# The Bruno relation from second-order spin–orbit theory

Spin–orbit coupling makes the energy of a ferromagnet depend on the direction of its magnetisation, and it induces an orbital magnetic moment. To lowest order, both effects are sums over excitations from filled to empty levels. Comparing the two sums gives the Bruno relation, together with the terms that it neglects.

## Premises and conventions

Angular momenta are in units of $\hbar$, and the Bohr magneton $\mu_B$ is positive.

**Premise 1: a fixed collinear potential.** The electrons move independently in a potential whose exchange field lies along a unit vector $\mathbf n$. The spin states $|\sigma\rangle$ obey $\mathbf n\cdot\mathbf S\,|\sigma\rangle=\tfrac12\sigma|\sigma\rangle$, with $\sigma=+1$ for the majority spin ($\uparrow$) and $\sigma=-1$ for the minority spin ($\downarrow$). Without spin–orbit coupling the one-electron Hamiltonian is

$$H_0=h_\uparrow\,|{\uparrow}\rangle\langle{\uparrow}|+h_\downarrow\,|{\downarrow}\rangle\langle{\downarrow}| ,$$

where the spatial operators $h_\sigma$ are real and independent of $\mathbf n$. The potential is held fixed when the coupling is added, and the energy is the sum of the filled one-electron levels.

**Premise 2: on-site coupling in d shells.** The perturbation is

$$H_{\rm so}=\sum_j\xi_j\,\mathbf L_j\cdot\mathbf S=\boldsymbol\Lambda\cdot\mathbf S,\qquad \boldsymbol\Lambda=\sum_j\xi_j\mathbf L_j . \tag{1}$$

Here $\mathbf L_j$ acts as the orbital angular momentum within the d shell of atom $j$ and gives zero on functions orthogonal to that shell. The shells are spanned by real functions, are the same for both spins, and are orthogonal to one another. The constants $\xi_j$ are positive.

**Premise 3: a nondegenerate ground state.** The crystal is a finite sample with periodic boundary conditions, and a gap separates the filled levels of $H_0$ from the empty ones. The unperturbed ground state is then a single Slater determinant $\Phi_0$, and its energy and expectation values can be expanded in powers of the $\xi_j$. We keep the energy to second order and the orbital moment to first order. Sums run over the whole sample; dividing by the number of cells gives the same relations per cell.

The magnetic moment of an electron is opposite to its angular momentum, so the spin magnetisation points along $-\mathbf n$. The component of the orbital moment $-\mu_B\mathbf L_j$ along that direction is

$$m_j(\mathbf n)=\mu_B\,\langle\mathbf n\cdot\mathbf L_j\rangle , \tag{2}$$

where the expectation value includes the sum over electrons. A positive $m_j$ is parallel to the spin moment. The total orbital moment is $m_{\rm orb}=\sum_j m_j$.

## The first-order energy vanishes

Because $h_\sigma$ is real, the complex conjugate of an eigenfunction is an eigenfunction of the same energy. By Premise 3, levels of equal energy are either all filled or all empty. We may therefore choose all spatial eigenfunctions $\phi$ real without changing $\Phi_0$; in a crystal this amounts to combining the Bloch states at $\mathbf k$ and $-\mathbf k$. Filled spin orbitals carry the label $o$ and empty ones the label $u$, and $\Delta_{uo}=\varepsilon_u-\varepsilon_o>0$ is their energy difference.

The operator $\mathbf L=-i\,\mathbf r\times\nabla$ has purely imaginary matrix elements between real functions. We can thus define real vectors $\boldsymbol\ell^{\,j}_{uo}$ and $\mathbf v_{uo}$ by

$$\langle\phi_u|\mathbf L_j|\phi_o\rangle=i\,\boldsymbol\ell^{\,j}_{uo},\qquad \langle\phi_u|\boldsymbol\Lambda|\phi_o\rangle=i\,\mathbf v_{uo},\qquad \mathbf v_{uo}=\sum_j\xi_j\boldsymbol\ell^{\,j}_{uo}. \tag{3}$$

A diagonal element of $\mathbf L_j$ is imaginary for the same reason, and it is real because $\mathbf L_j$ is Hermitian. It is therefore zero. Hence $\Phi_0$ has no orbital moment, and the first-order energy $\sum_o\langle o|H_{\rm so}|o\rangle$ vanishes.

## The second-order energy is half of $\langle H_{\rm so}\rangle$

A one-electron operator connects $\Phi_0$ to the determinants $\Phi_o^u$ in which one electron has been moved from $o$ to $u$. The matrix element is $\langle u|H_{\rm so}|o\rangle$ and the excitation energy is $\Delta_{uo}$. Nondegenerate Rayleigh–Schrödinger theory gives the state to first order,

$$\Phi=\Phi_0-\sum_{o,u}\frac{\langle u|H_{\rm so}|o\rangle}{\Delta_{uo}}\,\Phi_o^u , \tag{4}$$

and the second-order energy,

$$E_{\rm so}(\mathbf n)=-\sum_{o,u}\frac{|\langle u|H_{\rm so}|o\rangle|^2}{\Delta_{uo}} . \tag{5}$$

Let $X$ be a Hermitian one-electron operator with zero expectation value in $\Phi_0$. Its leading expectation value in $\Phi$ comes from the two cross terms between $\Phi_0$ and the correction in Eq. (4), which are complex conjugates of each other:

$$\langle X\rangle=-2\,\mathrm{Re}\sum_{o,u}\frac{\langle o|X|u\rangle\langle u|H_{\rm so}|o\rangle}{\Delta_{uo}} . \tag{6}$$

Setting $X=H_{\rm so}$ reproduces the sum in Eq. (5) with an extra factor of 2. To second order, therefore,

$$E_{\rm so}=\tfrac12\langle H_{\rm so}\rangle . \tag{7}$$

The total energy change is $\langle H_{\rm so}\rangle$ plus the change in $\langle H_0\rangle$. It follows that $\langle H_0\rangle$ rises by $|E_{\rm so}|$: half of the energy gained from the coupling is spent on admixing the excited determinants.

## Dependence on the direction of the spin

Complete $\mathbf n$ to a right-handed orthonormal triad $(\mathbf e_1,\mathbf e_2,\mathbf n)$. In this frame the components of $\mathbf S$ are half the Pauli matrices, so

$$\langle\sigma|\mathbf S|\sigma\rangle=\tfrac12\sigma\,\mathbf n,\qquad \langle-\sigma|\mathbf S|\sigma\rangle=\tfrac12(\mathbf e_1+i\sigma\,\mathbf e_2).$$

The matrix element of Eq. (1) is the scalar product of a spatial vector and a spin vector. If $o$ and $u$ have the same spin $\sigma$,

$$\langle u|H_{\rm so}|o\rangle=\tfrac{i}{2}\,\sigma\;\mathbf n\cdot\mathbf v_{uo}. \tag{8}$$

If they have opposite spins, the element is $\tfrac i2(\mathbf e_1\cdot\mathbf v_{uo}+i\sigma\,\mathbf e_2\cdot\mathbf v_{uo})$, with $\sigma$ the spin of $o$. Since $\mathbf v_{uo}$ is real, its squared modulus has no cross term:

$$|\langle u|H_{\rm so}|o\rangle|^2=\tfrac14\left[(\mathbf e_1\cdot\mathbf v_{uo})^2+(\mathbf e_2\cdot\mathbf v_{uo})^2\right]=\tfrac14\left[v_{uo}^2-(\mathbf n\cdot\mathbf v_{uo})^2\right]. \tag{9}$$

Sort the excitations by the spin $\sigma$ of the filled level and the spin $\sigma'$ of the empty one, and define four non-negative sums,

$$Q^{\sigma\sigma'}(\mathbf n)=\sum_{o\in\sigma}\;\sum_{u\in\sigma'}\frac{(\mathbf n\cdot\mathbf v_{uo})^2}{\Delta_{uo}} . \tag{10}$$

The numerator equals $|\langle\phi_u|\mathbf n\cdot\boldsymbol\Lambda|\phi_o\rangle|^2$. In that form the sums are unchanged by unitary mixing of degenerate levels, so they may also be evaluated with Bloch states. Because $\boldsymbol\Lambda$ has the periodicity of the lattice, the two states of each pair then have the same $\mathbf k$.

For the spin-flip excitations write

$$F(\mathbf n)=Q^{\uparrow\downarrow}(\mathbf n)+Q^{\downarrow\uparrow}(\mathbf n),\qquad T=F(\mathbf x)+F(\mathbf y)+F(\mathbf z),$$

where $\mathbf x,\mathbf y,\mathbf z$ are orthogonal unit vectors fixed in the crystal. The constant $T$ is the sum of $v_{uo}^2/\Delta_{uo}$ over the spin-flip pairs and does not depend on $\mathbf n$. Inserting Eqs. (8) and (9) in Eq. (5) gives

$$E_{\rm so}(\mathbf n)=-\tfrac14\left[Q^{\uparrow\uparrow}(\mathbf n)+Q^{\downarrow\downarrow}(\mathbf n)\right]-\tfrac14\left[T-F(\mathbf n)\right]. \tag{11}$$

A spin-conserving pair thus lowers the energy most when $\mathbf n$ is parallel to its vector $\mathbf v_{uo}$. A spin-flip pair lowers it most when $\mathbf n$ is perpendicular to that vector.

Each $Q^{\sigma\sigma'}$ is a quadratic form in $\mathbf n$ with the point symmetry of $h_\uparrow$ and $h_\downarrow$. If $\mathbf z$ is a fourfold axis, the form is diagonal and its $xx$ and $yy$ elements are equal. With $\theta$ the angle between $\mathbf n$ and $\mathbf z$,

$$E_{\rm so}(\theta)=E_{\rm so}(\mathbf z)+K\sin^2\theta,\qquad K=E_{\rm so}(\mathbf x)-E_{\rm so}(\mathbf z). \tag{12}$$

A positive anisotropy constant $K$ makes $\mathbf z$ the easy axis, the direction of lowest energy. A negative $K$ makes it the hard axis.

## The orbital moment

Now set $X=\mathbf n\cdot\mathbf L_j$ in Eq. (6). This operator does not act on the spin, so $\langle o|X|u\rangle$ vanishes when $o$ and $u$ have opposite spins. Spin-flip excitations therefore contribute nothing to the first-order orbital moment.

For equal spins, Eq. (3) and Hermiticity give $\langle o|X|u\rangle=-i\,\mathbf n\cdot\boldsymbol\ell^{\,j}_{uo}$. Multiplication by Eq. (8) yields the real number $\tfrac12\sigma(\mathbf n\cdot\boldsymbol\ell^{\,j}_{uo})(\mathbf n\cdot\mathbf v_{uo})$. The moment of Eq. (2) is then $m_j=m_j^\uparrow+m_j^\downarrow$, with

$$m_j^\sigma(\mathbf n)=-\sigma\mu_B\sum_{o,u\in\sigma}\frac{(\mathbf n\cdot\boldsymbol\ell^{\,j}_{uo})(\mathbf n\cdot\mathbf v_{uo})}{\Delta_{uo}} . \tag{13}$$

Through $\mathbf v_{uo}$, the moment on one atom depends on the coupling constants of all atoms that share the states $o$ and $u$. Multiply Eq. (13) by $\xi_j$ and sum over $j$. By Eq. (3) the first factor in the numerator becomes $\mathbf n\cdot\mathbf v_{uo}$, and the sum becomes that of Eq. (10):

$$\sum_j\xi_j\,m_j^\sigma(\mathbf n)=-\sigma\mu_B\,Q^{\sigma\sigma}(\mathbf n). \tag{14}$$

The two spin channels enter the energy (11) with the same sign, but they enter the orbital moment with opposite signs.

## The Bruno relation

Equation (14) gives $\mu_B(Q^{\uparrow\uparrow}+Q^{\downarrow\downarrow})=\sum_j\xi_j(m_j^\downarrow-m_j^\uparrow)$. Using $m_j^\downarrow-m_j^\uparrow=m_j-2m_j^\uparrow$ in Eq. (11), we obtain

$$E_{\rm so}(\mathbf n)=-\frac1{4\mu_B}\sum_j\xi_jm_j(\mathbf n)+\frac1{2\mu_B}\sum_j\xi_jm_j^\uparrow(\mathbf n)-\frac14\left[T-F(\mathbf n)\right]. \tag{15}$$

This identity rests on Premises 1 to 3 alone. For a tetragonal crystal it splits the anisotropy constant into three parts, $K=K_{\rm orb}+K_{\rm maj}+K_{\rm flip}$:

$$\begin{aligned}
K_{\rm orb}&=\frac1{4\mu_B}\sum_j\xi_j\left[m_j(\mathbf z)-m_j(\mathbf x)\right],\\
K_{\rm maj}&=-\frac1{2\mu_B}\sum_j\xi_j\left[m_j^\uparrow(\mathbf z)-m_j^\uparrow(\mathbf x)\right],\\
K_{\rm flip}&=\frac14\left[F(\mathbf x)-F(\mathbf z)\right].
\end{aligned} \tag{16}$$

Three further conditions reduce Eq. (15) to a single term.

**(a) The majority d band is full.** This means that no empty majority state has weight in any d shell. Then $\boldsymbol\ell^{\,j}_{uo}=0$ for every empty majority state, so $Q^{\uparrow\uparrow}$, $Q^{\downarrow\uparrow}$ and all $m_j^\uparrow$ vanish. The sum $Q^{\uparrow\downarrow}$, from filled majority to empty minority states, remains.

**(b) The remaining spin-flip term is dropped.** The last term of Eq. (15) is omitted.

**(c) All d shells have the same coupling constant $\xi$.** Then $\sum_j\xi_jm_j=\xi\,m_{\rm orb}$.

Under these conditions

$$\boxed{E_{\rm so}(\mathbf n)=-\frac{\xi}{4\mu_B}\,m_{\rm orb}(\mathbf n)} \tag{17}$$

By Eq. (14), $m_{\rm orb}=\mu_BQ^{\downarrow\downarrow}/\xi$ is non-negative, so the component of the orbital moment along the spin moment is never negative. The energy is lowest in the direction in which that component is largest. Subtracting Eq. (17) for the easy direction from Eq. (17) for the hard direction gives the Bruno relation,

$$\boxed{E_{\rm so}({\rm hard})-E_{\rm so}({\rm easy})=\frac{\xi}{4\mu_B}\left[m_{\rm orb}({\rm easy})-m_{\rm orb}({\rm hard})\right]} \tag{18}$$

For a tetragonal crystal the left side is $|K|$. The constant $T$ cancels in the subtraction, so for Eq. (18) condition (b) may be replaced by the weaker requirement that $F$ be independent of $\mathbf n$. If (a) and (b) hold but (c) does not, the result is the site-resolved relation $K=K_{\rm orb}$, in which each atom's moment is weighted by its own $\xi_j$.

## A bound on the spin-flip term

Assume (a), so that $F=Q^{\uparrow\downarrow}$, and let $\Delta_f$ be the smallest energy difference between a filled majority level and an empty minority level. Replace every denominator in $F$ by $\Delta_f$, and extend the sum over $o$ to the complete set of eigenfunctions of $h_\uparrow$. Neither step can decrease a sum of non-negative terms, so completeness gives

$$0\le F(\mathbf n)\le\frac1{\Delta_f}\sum_{u\in\downarrow}\langle\phi_u|(\mathbf n\cdot\boldsymbol\Lambda)^2|\phi_u\rangle .$$

Because the shells are orthogonal, $(\mathbf n\cdot\boldsymbol\Lambda)^2=\sum_j\xi_j^2(\mathbf n\cdot\mathbf L_j)^2$. In a d shell the largest eigenvalue of $(\mathbf n\cdot\mathbf L_j)^2$ is 4, and $\mathbf L_j^2=6$. Let $p_j$ be the number of minority holes in shell $j$, that is, the summed weight of the empty minority states in it. Then $F\le4\Gamma$ and $T\le6\Gamma$, and consequently

$$|K_{\rm flip}|\le\Gamma,\qquad 0\le\tfrac14(T-F)\le\tfrac32\Gamma,\qquad \Gamma=\frac1{\Delta_f}\sum_j\xi_j^2\,p_j . \tag{19}$$

Condition (b) is therefore met in the limit $\Delta_f\to\infty$ at fixed $\xi_j$ and bounded $p_j$. At finite $\Delta_f$, the inequality $\Gamma<|K_{\rm orb}|$ is sufficient for $K_{\rm orb}$ to have the sign of $K$. Each atom enters $\Gamma$ with the square of its coupling constant, so a small number of holes on a strongly coupled atom can dominate the bound.

## Illustration: a two-atom model of L1₀ FePt

### The model

Take a tetragonal cell with two atoms. Atom A stands for Fe and has an exchange splitting $J$ and a coupling constant $\xi_A$. Atom B stands for Pt and has a larger coupling constant $\xi_B$ and no exchange splitting. Each d orbital of A is joined to the same orbital of B in the same cell by a hopping element $t$. There is no hopping between cells, so the bands are flat.

On both atoms a crystal field places the *lower set* of orbitals ($xy$, $x^2-y^2$) at an energy $\delta$ below the *upper set* ($z^2$, $xz$, $yz$). For an orbital of the upper set, the Hamiltonians in the basis (A, B) are

$$h_\uparrow=\begin{pmatrix}0&t\\t&0\end{pmatrix},\qquad h_\downarrow=\begin{pmatrix}J&t\\t&0\end{pmatrix},$$

and for the lower set $\delta$ is subtracted from the diagonal. This level scheme is assumed, as are a filling of 17 electrons per cell and the values $J$ = 3 eV, $t$ = 1 eV, $\delta$ = 1 eV, $\xi_A$ = 0.06 eV and $\xi_B$ = 0.5 eV. The energies and moments that follow are those of the model.

Every eigenstate is the product of a real d orbital and one of four site vectors $(\alpha_g,\beta_g)$, with $g=0,\dots,3$. Its energy is $\varepsilon_g$ in the upper set and $\varepsilon_g-\delta$ in the lower set. Define

$$\tan2\chi=\frac{2t}{J},\qquad r=\sqrt{\frac{J^2}{4}+t^2},\qquad D_g=\varepsilon_0-\varepsilon_g,\qquad \lambda_g=\xi_A\alpha_0\alpha_g+\xi_B\beta_0\beta_g ,$$

with $0<\chi<\pi/4$. Diagonalising the two matrices gives the following levels.

| $g$ | spin | $\varepsilon_g$ | $(\alpha_g,\beta_g)$ | $D_g$ (eV) | $\lambda_g$ (meV) |
|---|---|---|---|---|---|
| 0 | $\downarrow$ | $J/2+r$ | $(\cos\chi,\sin\chi)$ | 0 | 96.9 |
| 1 | $\downarrow$ | $J/2-r$ | $(-\sin\chi,\cos\chi)$ | 3.61 | 122 |
| 2 | $\uparrow$ | $t$ | $(1,1)/\sqrt2$ | 2.30 | 143 |
| 3 | $\uparrow$ | $-t$ | $(-1,1)/\sqrt2$ | 4.30 | 61.8 |

Of the 20 states, the three empty ones are the upper-set orbitals of level 0. Since $\delta<D_2$, the gap is $\delta$. Premise 3 and condition (a) are thus satisfied, and $K_{\rm maj}=0$.

### The sums

Between a filled state of level $g$ and an empty state, the matrix element of $\boldsymbol\Lambda$ is $\lambda_g$ times that of $\mathbf L$ between the two d orbitals. For $\mathbf L_A$ the factor is $\alpha_0\alpha_g$, and for $\mathbf L_B$ it is $\beta_0\beta_g$.

The nonzero squared elements of $L_z$ are 1 for the pair ($xz$, $yz$) and 4 for ($xy$, $x^2-y^2$). Those of $L_x$ are 3 for ($yz$, $z^2$), 1 for ($yz$, $x^2-y^2$) and 1 for ($xz$, $xy$). Sum them over final orbitals in the upper set. Initial orbitals in the upper set then give 2 for $L_z$ and 6 for $L_x$, at excitation energy $D_g$. Initial orbitals in the lower set give 0 for $L_z$ and 2 for $L_x$, at excitation energy $D_g+\delta$. In level 0 the upper set is empty and supplies no initial states. The squared elements divided by the excitation energies therefore add up to

$$w_0(\mathbf z)=0,\quad w_0(\mathbf x)=\frac2\delta,\qquad w_g(\mathbf z)=\frac2{D_g},\quad w_g(\mathbf x)=\frac6{D_g}+\frac2{D_g+\delta}\quad(g=1,2,3).$$

Equations (10) and (13) become

$$Q^{\downarrow\downarrow}=\lambda_0^2w_0+\lambda_1^2w_1,\qquad F=\lambda_2^2w_2+\lambda_3^2w_3,\qquad T=F(\mathbf z)+2F(\mathbf x),$$

$$m_A=\mu_B\,\alpha_0(\alpha_0\lambda_0w_0+\alpha_1\lambda_1w_1),\qquad m_B=\mu_B\,\beta_0(\beta_0\lambda_0w_0+\beta_1\lambda_1w_1).$$

The site vectors 0 and 1 are orthonormal, so $m_{\rm orb}=\mu_B\lambda_0w_0$. The total moment is zero along $\mathbf z$ and $2\mu_B\lambda_0/\delta$ along $\mathbf x$. Equation (17) would thus make $\mathbf z$ the hard axis for any positive $\xi$.

Because $w_g(\mathbf x)>w_g(\mathbf z)$ for every $g$, the part $K_{\rm orb}=\tfrac14[Q^{\downarrow\downarrow}(\mathbf z)-Q^{\downarrow\downarrow}(\mathbf x)]$ is negative and $K_{\rm flip}$ is positive. For $J\to\infty$ we have $\chi\to0$, $\lambda_0\to\xi_A$ and $w_1,w_2,w_3\to0$. In that limit $K\to-\xi_A^2/2\delta$ and $m_{\rm orb}(\mathbf x)\to2\mu_B\xi_A/\delta$, which satisfy Eq. (18) with $\xi=\xi_A$.

### Results

At the assumed finite $J$, the values per cell are as follows.

| Quantity | $\mathbf n=\mathbf z$ | $\mathbf n=\mathbf x$ |
|---|---|---|
| $m_A/\mu_B$ | −0.0188 | 0.107 |
| $m_B/\mu_B$ | 0.0188 | 0.0873 |
| $m_{\rm orb}/\mu_B$ | 0 | 0.194 |
| $Q^{\downarrow\downarrow}$ (meV) | 8.26 | 50.0 |
| $F$ (meV) | 19.6 | 72.5 |
| $E_{\rm so}$ (meV) | −38.3 | −35.5 |

Equation (17) with $\xi=\xi_A$ would give $K$ = -2.91 meV, and the site-resolved relation gives $K_{\rm orb}$ = -10.45 meV. The spin-flip part, $K_{\rm flip}$ = 13.24 meV, outweighs $K_{\rm orb}$, and their sum is $K$ = 2.79 meV. The easy axis is $\mathbf z$, the direction of the *smaller* orbital moment, so both forms of the Bruno relation give the wrong sign.

The compiled room-temperature lattice constants of the two-atom cell of L1₀ FePt are $a$ = 2.7268 Å and $c$ = 3.7261 Å (Sawada 2023). With the cell volume $a^2c$, the model's $K$ corresponds to an energy density of 1.61 × 10⁷ J/m³.

In the bound (19), $\Delta_f=D_2$, $p_A=3\cos^2\chi$ and $p_B=3\sin^2\chi$. This gives $\Gamma$ = 31.6 meV, which exceeds $|K_{\rm orb}|$, so the sufficient condition for the correct sign is not met. Atom B holds 8.4 % of the holes but supplies 86 % of $\Gamma$. Setting $\xi_B=0$ in the same formulas gives $K_{\rm orb}$ = -1.62 meV, $K_{\rm flip}$ = 1.50 meV and $K$ = -0.11 meV. The easy direction is then that of the larger orbital moment, so it is the coupling on B that reverses the sign.

The expansion in $\xi_j$ can be avoided by diagonalising the $20\times20$ matrix $H_0+H_{\rm so}$ numerically and summing its 17 lowest eigenvalues. By the Hellmann–Feynman theorem, $m_{\rm orb}/\mu_B$ is the derivative of this sum with respect to the coefficient of an added term $\mathbf n\cdot(\mathbf L_A+\mathbf L_B)$, taken at zero coefficient. The energy along $\mathbf x$ then lies 2.43 meV above that along $\mathbf z$, and the orbital moments are 0.0133 $\mu_B$ along $\mathbf z$ and 0.201 $\mu_B$ along $\mathbf x$. With all orders of the coupling included, the model still has the smaller orbital moment along $\mathbf z$, the direction of lower energy.

The anisotropy constant $K$, to second order and to all orders, is plotted against $\xi_B$ together with its second-order parts $K_{\rm orb}$ and $K_{\rm flip}$, at fixed $J$ = 3 eV, $t$ = 1 eV, $\delta$ = 1 eV and $\xi_A$ = 0.06 eV. The part $K_{\rm orb}$, which is all that the site-resolved Bruno relation keeps, is negative throughout, but $K_{\rm flip}$ outgrows it and makes $K$ positive well below the assumed $\xi_B$ = 0.5 eV. The higher orders change $K$ much less than the omission of the spin-flip term does.

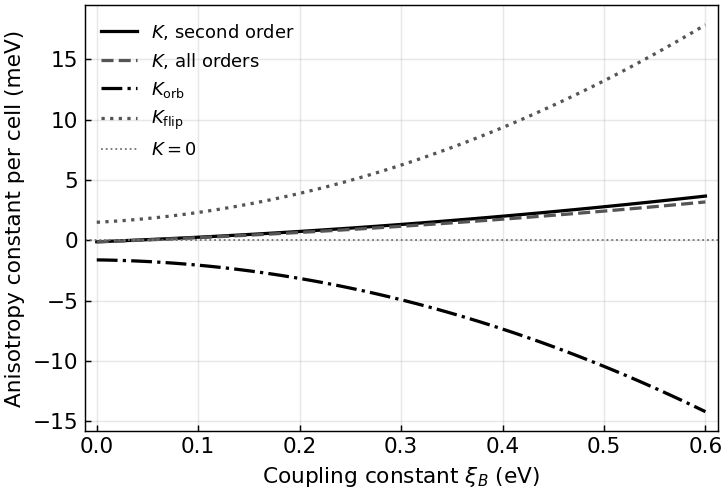

